\section*{Solution key: coalescence slopes of singlet and triplet pairs}

\subsection*{Problem}

Use atomic units and the nonrelativistic Hamiltonian with a fixed nucleus. For electrons 1 and 2 put $\mathbf r=\mathbf r_1-\mathbf r_2$, $r=|\mathbf r|$ and $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$. Hold $\mathbf R$ and the other electrons fixed, with $\mathbf R$ away from those electrons and from the nucleus. Let $\psi_S$ and $\psi_T$ be the parts of an eigenfunction that multiply the singlet and a triplet spin function of the pair. Assume that each is a sum of terms $r^lY_{lm}(\hat{\mathbf r})$ times power series in $r$, with coefficients smooth in the other coordinates.

The pair density $\rho$, the average of $|\psi|^2$ over the directions of $\mathbf r$, behaves as
\begin{equation}
\rho_S=C_S\left[1+r+O(r^2)\right],\qquad
\rho_T=C_T\,r^2\left[1+\tfrac12 r+O(r^2)\right],
\label{eq:given}
\end{equation}
with nonzero $C_S$ and $C_T$. Find the slopes $a_S$ and $a_T$ in
\begin{equation}
\psi_S=\psi_0(1+a_Sr)+O(r^2),\qquad
\psi_T=(\mathbf w\cdot\mathbf r)(1+a_Tr)+O(r^3),
\label{eq:form}
\end{equation}
where $\psi_0$ and $\mathbf w$ do not depend on $\mathbf r$. Then, for the $1s2s$ pair functions $\Phi$ of a hydrogenic model of Be, find the second-order energy that the correction $a\,r\,\Phi$ supplies beyond the $s$, $p$ and $d$ partial waves.

\subsection*{A wrong attempt}

\textbf{The following attempt is wrong.} The factor $r^2$ in $\rho_T$ comes from $\mathbf w\cdot\mathbf r$ and is divided out. The brackets that remain in \eqref{eq:given} are taken to be those of \eqref{eq:form}, so that
\begin{equation}
a_S=\left.\frac{d\ln\rho_S}{dr}\right|_{0}=1,\qquad
a_T=\left.\frac{d\ln(\rho_T/r^2)}{dr}\right|_{0}=\frac12
\qquad\textbf{(wrong)}.
\label{eq:wrong}
\end{equation}
With these slopes the functional \eqref{eq:tail} below gives the wrong answer $882.1\,\mu E_h$ for the four $1s2s$ pairs together.

\subsection*{The symptom}

Since $-\tfrac12(\nabla_1^2+\nabla_2^2)=-\nabla_{\mathbf r}^2-\tfrac14\nabla_{\mathbf R}^2$, the Hamiltonian is
\begin{equation}
H=-\nabla_{\mathbf r}^2+\frac1r+W .
\end{equation}
Here $W$ collects the remaining kinetic terms and the potentials that are smooth at $r=0$, so it does not lower the order in $r$. A solid harmonic $\mathcal Y_l=r^lY_{lm}$ obeys $\nabla^2\mathcal Y_l=0$ and $\mathbf r\cdot\nabla\mathcal Y_l=l\mathcal Y_l$. Hence $\nabla^2(r\mathcal Y_l)=2(l+1)\mathcal Y_l/r$ and
\begin{equation}
\left(-\nabla_{\mathbf r}^2+\frac1r\right)\mathcal Y_l\,(1+ar)
=\mathcal Y_l\left[\frac{1-2(l+1)a}{r}+a\right].
\label{eq:key}
\end{equation}
The leading terms of \eqref{eq:form} have $l=0$ and $l=1$. Along any direction in which they do not vanish, the local energies are
\begin{equation}
\frac{H\psi_S}{\psi_S}=\frac{1-2a_S}{r}+O(1),\qquad
\frac{H\psi_T}{\psi_T}=\frac{1-4a_T}{r}+O(1).
\end{equation}
An eigenfunction has a constant local energy. The slopes \eqref{eq:wrong} give $-1/r$ in both channels, while zero slopes give $+1/r$: the attempt reverses the divergence without reducing it.

The energy is a second warning. It is positive, although it comes from a functional that is to be minimised and that vanishes when no correction is made.

\subsection*{The faulty line}

The fault is \eqref{eq:wrong}, which quotes slopes of the pair density as slopes of the wavefunction. Square \eqref{eq:form} and use the directional average $|\mathbf w|^2r^2/3$ of $|\mathbf w\cdot\mathbf r|^2$:
\begin{equation}
\rho_S=|\psi_0|^2\left[1+2a_Sr+O(r^2)\right],\qquad
\rho_T=\tfrac13|\mathbf w|^2r^2\left[1+2a_Tr+O(r^2)\right].
\label{eq:square}
\end{equation}
The logarithmic derivatives in \eqref{eq:wrong} are therefore $2a_S$ and $2a_T$. The wrong slopes would return density slopes 2 and 1, contradicting \eqref{eq:given}.

\subsection*{The mended derivation}

Exchange maps $\mathbf r$ to $-\mathbf r$ at fixed $\mathbf R$ and multiplies $\mathcal Y_l$ by $(-1)^l$. The singlet spin function is antisymmetric, so $\psi_S$ contains even $l$. The triplet spin functions are symmetric, so $\psi_T$ contains odd $l$. The lowest waves are $l=0$ and $l=1$. The next ones, $l=2$ and $l=3$, enter at orders $r^2$ and $r^3$, which establishes the form \eqref{eq:form}.

For the lowest wave, $(W-E)\psi$ starts at order $r^l$. The term of order $r^{l-1}$ in $(H-E)\psi=0$ is thus the singular term of \eqref{eq:key}, and it must vanish:
\begin{equation}
a=\frac{1}{2(l+1)} .
\end{equation}
The correct conditions are
\begin{equation}
\boxed{\;\psi_S=\psi_0\left(1+\frac r2\right)+O(r^2),\qquad
\psi_T=(\mathbf w\cdot\mathbf r)\left(1+\frac r4\right)+O(r^3).\;}
\label{eq:result}
\end{equation}
Inserted in \eqref{eq:square}, they reproduce the density slopes 1 and $\tfrac12$ of \eqref{eq:given}.

\subsection*{Size of the error for the $1s2s$ pairs of Be}

Assume as a model that the orbitals are hydrogenic with $Z=4$, so that $1s\propto e^{-Zr_i}$ and $2s\propto(1-Zr_i/2)\,e^{-Zr_i/2}$. The energies below belong to this model. The pair functions
\begin{equation}
\Phi_{S,T}=\frac{1s(1)\,2s(2)\pm2s(1)\,1s(2)}{\sqrt2}
\end{equation}
are eigenfunctions of the sum $H_0$ of two hydrogenic Hamiltonians, with $E_0=-5Z^2/8$. The perturbation is $1/r$. The configuration $1s^22s^2$ contains one singlet and three triplet $1s2s$ pairs.

Let $r_<$ and $r_>$ be the smaller and larger of $r_1$ and $r_2$, let $t=r_</r_>$, and let $\theta$ be the angle between $\mathbf r_1$ and $\mathbf r_2$. The Legendre expansions are
\begin{equation}
\frac1r=\sum_{L}\frac{t^L}{r_>}P_L(\cos\theta),\qquad
r=r_>\sum_Lg_L(t)P_L(\cos\theta),\qquad
g_L=\frac{t^{L+2}}{2L+3}-\frac{t^L}{2L-1}.
\end{equation}
The index $L$ is the angular momentum of each electron about the nucleus, as distinct from the relative angular momentum $l$. The $L$th wave of the correction is $\chi_L=u\Phi$ with $u=a\,r_>g_LP_L$.

For $L\ge1$ this wave is orthogonal to the occupied $s$ orbitals, and $H_0-E_0$ is positive on it because the lowest such level, $2p^2$, lies at $-Z^2/4$. The Hylleraas functional
\begin{equation}
J_L(a)=\langle\chi_L|H_0-E_0|\chi_L\rangle+2\langle\chi_L|r^{-1}|\Phi\rangle
=A_La^2+2B_La
\end{equation}
is then an upper bound to the second-order energy of that wave. Integration by parts turns its first term into $\tfrac12\int\Phi^2(|\nabla_1u|^2+|\nabla_2u|^2)$. The angular integrals give
\begin{equation}
\begin{aligned}
A_L&=\frac{1}{2(2L+1)}\int_0^1 p\left[g_L'^{\,2}+(g_L-tg_L')^2+L(L+1)\left(1+t^{-2}\right)g_L^2\right]dt,\\
B_L&=\frac{1}{2L+1}\int_0^1 p\,t^Lg_L\,dt .
\end{aligned}
\label{eq:AB}
\end{equation}
Here $p(t)$ is the normalised distribution of $t$ in $\Phi^2$. With $s=Zr_>$ the charge drops out:
\begin{equation}
p_{S,T}(t)=2t^2\int_0^\infty s^5\left[\left(1-\frac{st}{2}\right)e^{-s(1+t/2)}\pm\left(1-\frac s2\right)e^{-s(t+1/2)}\right]^2ds .
\end{equation}

The slope that minimises $J_L$ is $a_L^*=-B_L/A_L$:
\begin{center}
\begin{tabular}{lccc}
 & $L=3$ & $L=10$ & $L=30$\\ \hline
singlet & $0.358$ & $0.485$ & $0.498$\\
triplet & $0.168$ & $0.238$ & $0.249$
\end{tabular}
\end{center}
For large $L$ put $t=1-x/L$, so that $g_L\sim-(1+x)e^{-x}/L^2$ and $g_L'\sim-xe^{-x}/L$. Since $p_S(1)>0$ and $p_T\propto(1-t)^2$ near $t=1$, the weight becomes $x^{2l}$ and
\begin{equation}
\lim_{L\to\infty}a_L^*=
\frac{\int_0^\infty x^{2l}(1+x)\,e^{-2x}\,dx}{\int_0^\infty x^{2l}\left[x^2+(1+x)^2\right]e^{-2x}\,dx}
=\begin{cases}1/2,&l=0,\\ 1/4,&l=1.\end{cases}
\end{equation}
The variational principle thus confirms \eqref{eq:result}. Moreover, $J_L=A_La(a-2a_L^*)$ vanishes at twice the optimal slope. As $L\to\infty$, the fraction of the attainable energy that the doubled slopes \eqref{eq:wrong} recover tends to zero.

Different $L$ do not mix under $H_0$, so their energies add. The identities $|\nabla_1r|^2=|\nabla_2r|^2=1$ and $r\cdot r^{-1}=1$ imply that the integrals \eqref{eq:AB}, taken from $L=0$ upward, obey $\sum_LA_L=\sum_LB_L=1$. The energy beyond the $d$ wave is therefore
\begin{equation}
J(a)=\sum_{L\ge3}J_L(a)
=a^2\left(1-\sum_{L=0}^{2}A_L\right)+2a\left(1-\sum_{L=0}^{2}B_L\right).
\label{eq:tail}
\end{equation}
Its values, in microhartrees ($\mu E_h$), are:
\begin{center}
\begin{tabular}{lccc}
 & correct slopes $\tfrac12,\ \tfrac14$ & wrong slopes $1,\ \tfrac12$ & error\\ \hline
singlet & $-389.8$ & $653.6$ & $1043.4$\\
each triplet & $-25.7$ & $76.2$ & $101.9$\\
all four pairs & $-467.0$ & $882.1$ & $1349.1$
\end{tabular}
\end{center}
The slip doubles both slopes and reverses the sign of the correction in both spin channels. For the four $1s2s$ pairs of the model the correct answer is $-467.0\,\mu E_h$, and the wrong attempt lies $1349.1\,\mu E_h$ above it.

The correct slopes lower the energy in both spin channels, whereas the doubled slopes raise it, as the plot of \eqref{eq:tail} with $a_S=\lambda/2$ and $a_T=\lambda/4$ shows at $\lambda=1$ and $\lambda=2$. The parabola for all four pairs has its minimum at $\lambda=0.76$, below 1 because the waves of low $L$ prefer smaller slopes than the limit $L\to\infty$. It crosses zero at $\lambda=1.51$, so the wrong attempt is worse than no correction at all.

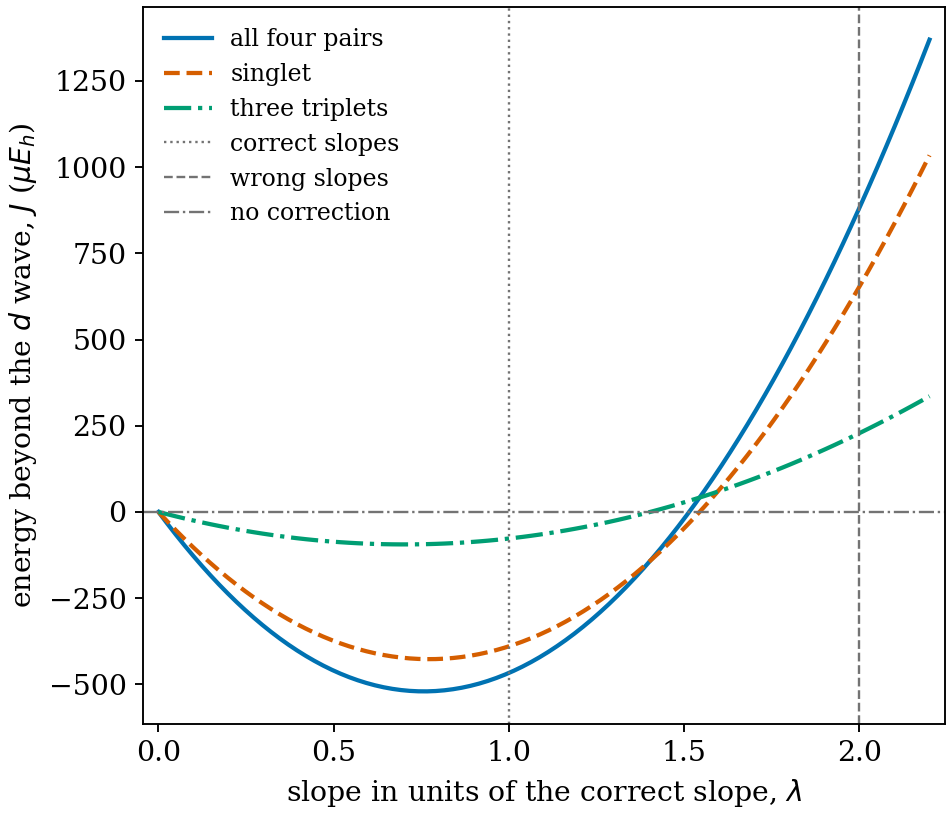

